\section*{Charge conservation in ultrasoft density mixing}

\subsection*{Problem}

A model of copper has one atom per primitive cell and an ultrasoft $3d$ channel with two radial projectors. The other channels carry no augmentation charge. All numerical data are assumed parameters of the model: $N=11$ valence electrons per cell, cell volume $\Omega=12\ \text{\AA}^3$, and augmentation charges, in electrons,
\begin{equation}
q=\begin{pmatrix}0.60&0.20\\0.20&0.10\end{pmatrix}.
\end{equation}
At one SCF step the input and output occupancies, summed over $m$ and spin, are real, symmetric and dimensionless:
\begin{equation}
\rho^{\rm in}=\begin{pmatrix}9.00&0.30\\0.30&0.10\end{pmatrix},\qquad
\rho^{\rm out}=\begin{pmatrix}9.40&0.20\\0.20&0.08\end{pmatrix}.
\end{equation}
The input holds $N$ electrons. The occupancies are mixed linearly with $\alpha=0.3$ (assumed). The soft density $\tilde n$ is mixed with the Kerker filter
\begin{equation}
K(G)=\alpha\,\frac{G^2}{G^2+k_0^2},\qquad k_0>0 .
\end{equation}

\begin{enumerate}
\item[(a)] Derive the electron count and find the soft charge at input and output.
\item[(b)] Find the error in the electron number after one step.
\item[(c)] Show that filtering the soft plus compensation density removes the error, and find the change in the mean soft density.
\item[(d)] The scheme of (b) is repeated for five steps with the output pair held fixed. Find the accumulated error.
\end{enumerate}

\subsection*{Solution}

\textbf{(a) Electron count.} Let $\mu,\nu$ label projectors including $m$, and let the occupations $f_n$ include spin and $k$-point weights, so that $\sum_n f_n=N$. The states obey $\langle\psi_n|S|\psi_n\rangle=1$ with
\begin{equation}
S=1+\sum_{\mu\nu}q_{\mu\nu}|\beta_\mu\rangle\langle\beta_\nu|,\qquad
q_{\mu\nu}=\int Q_{\mu\nu}(\mathbf r)\,d^3r .
\end{equation}
Define $\tilde n=\sum_n f_n|\psi_n|^2$ and $\rho_{\mu\nu}=\sum_n f_n\langle\psi_n|\beta_\mu\rangle\langle\beta_\nu|\psi_n\rangle$. Multiplying the normalisation by $f_n$ and summing gives
\begin{equation}
N=\int_\Omega\tilde n\,d^3r+\sum_{\mu\nu}\rho_{\mu\nu}q_{\mu\nu}.
\end{equation}
Within the $d$ channel $q_{im,jm'}=q_{ij}\delta_{mm'}$, so the last sum becomes $\sum_{ij}\rho_{ij}q_{ij}$ with $\rho_{ij}=\sum_m\rho_{im,jm}$. For the symmetric $2\times2$ matrices it equals $\rho_{11}q_{11}+2\rho_{12}q_{12}+\rho_{22}q_{22}$. Hence
\begin{align}
\sum_{ij}\rho^{\rm in}_{ij}q_{ij}&=5.530\ \text{electrons}, &
\int_\Omega\tilde n^{\rm in}d^3r&=5.470\ \text{electrons},\\
\sum_{ij}\rho^{\rm out}_{ij}q_{ij}&=5.728\ \text{electrons}, &
\int_\Omega\tilde n^{\rm out}d^3r&=5.272\ \text{electrons}.
\end{align}

\textbf{(b) Error of one step.} Let $R_{ij}=\rho^{\rm out}_{ij}-\rho^{\rm in}_{ij}$ and $\tilde R=\tilde n^{\rm out}-\tilde n^{\rm in}$. Input and output both hold $N$ electrons, so
\begin{equation}
\int_\Omega\tilde R\,d^3r=-\Delta,\qquad \Delta=\sum_{ij}q_{ij}R_{ij}.
\end{equation}
Charge moves between the two parts while their sum stays fixed. If the $G=0$ component of $\tilde R$ is multiplied by $a$ and $R_{ij}$ by $b$, the new electron number differs from $N$ by
\begin{equation}
\delta N=-a\Delta+b\Delta=(b-a)\Delta .
\end{equation}
For $\Delta\neq0$ this vanishes if and only if $a=b$. Here $a=K(0)=0$ and $b=\alpha$, whence
\begin{equation}
\boxed{\delta N=\alpha\sum_{ij}q_{ij}R_{ij}}
\end{equation}
independently of $k_0$. With $R_{11}=0.40$, $R_{12}=-0.10$ and $R_{22}=-0.02$,
\begin{align}
\Delta&=0.198\ \text{electrons},\\
\delta N&=0.3\times 0.198\ \text{electrons}=0.0594\ \text{electrons}.
\end{align}
The mixed cell contains $11.0594$ electrons instead of $11$.

\textbf{(c) Filtering the combined density.} Form
\begin{equation}
n_c(\mathbf r)=\tilde n(\mathbf r)+\sum_{\mu\nu}\rho_{\mu\nu}Q_{\mu\nu}(\mathbf r),\qquad
n_c(\mathbf G)=\frac1\Omega\int_\Omega n_c(\mathbf r)e^{-i\mathbf G\cdot\mathbf r}d^3r ,
\end{equation}
and update it by
\begin{equation}
n_c^{\rm new}(\mathbf G)=n_c^{\rm in}(\mathbf G)+K(G)\left[n_c^{\rm out}(\mathbf G)-n_c^{\rm in}(\mathbf G)\right].
\end{equation}
Since $K(0)=0$, $\Omega n_c^{\rm new}(0)=\Omega n_c^{\rm in}(0)=N$. The occupancies are still mixed linearly, and the soft density is recovered by subtraction:
\begin{equation}
\tilde n^{\rm new}=n_c^{\rm new}-\sum_{\mu\nu}\rho^{\rm new}_{\mu\nu}Q_{\mu\nu}.
\end{equation}
Its integral is
\begin{equation}
\int_\Omega\tilde n^{\rm new}d^3r=N-\sum_{ij}\rho^{\rm new}_{ij}q_{ij}
=\int_\Omega\tilde n^{\rm in}d^3r-\alpha\Delta=5.4106\ \text{electrons}.
\end{equation}
The soft part gives up the charge that the augmentation part gains, so $\delta N=0$. The mean soft density changes by
\begin{equation}
-\frac{\alpha\Delta}{\Omega}=-\frac{0.0594\ \text{electrons}}{12\ \text{\AA}^3}
=-4.95\ \text{electrons}\,\text{nm}^{-3}.
\end{equation}

\textbf{(d) Five steps with fixed output.} In the scheme of (b), $K(0)=0$ keeps the soft charge at its initial value. The occupancy residual is multiplied by $1-\alpha$ at each step. After $M$ steps
\begin{equation}
\delta N_M=\alpha\Delta\sum_{s=0}^{M-1}(1-\alpha)^s=\left[1-(1-\alpha)^M\right]\Delta .
\end{equation}
For $M=5$,
\begin{equation}
\delta N_5=0.165\ \text{electrons}.
\end{equation}
For $0<\alpha<1$ the error tends to $\Delta$ as $M\to\infty$: convergence of the occupancies does not restore the missing charge balance. The combined update of (c) gives $\delta N=0$ at every step, because its $G=0$ component remains $N/\Omega$.

The mixing parameter $\alpha$ runs from 0 to 1 in the plot of the accumulated error $\delta N_M$ for the scheme of (b), with the augmentation charges and the initial input and output occupancies held fixed, so that $\Delta=0.198$ electrons. The error of one step grows linearly with $\alpha$, while after five steps it is already close to $\Delta$ at moderate $\alpha$. A smaller $\alpha$ therefore only delays the loss of charge balance.

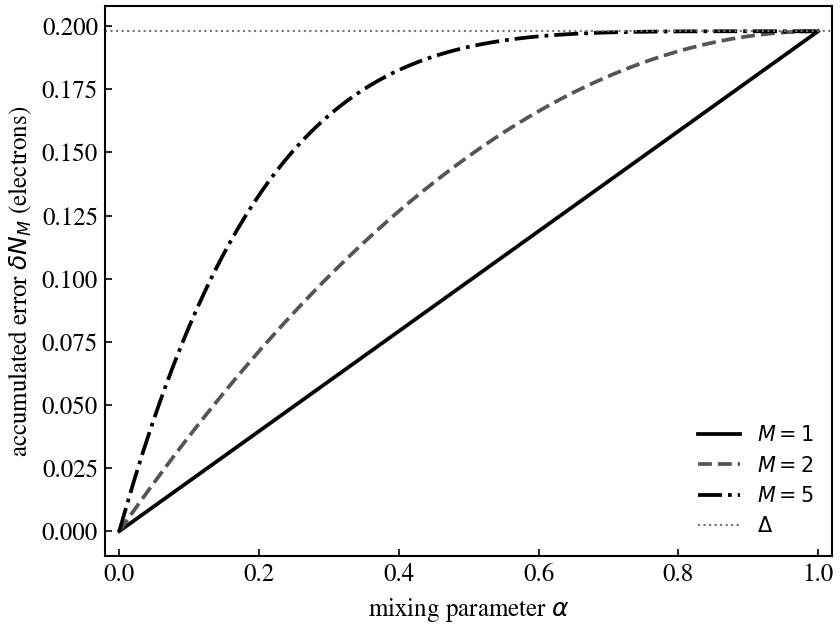

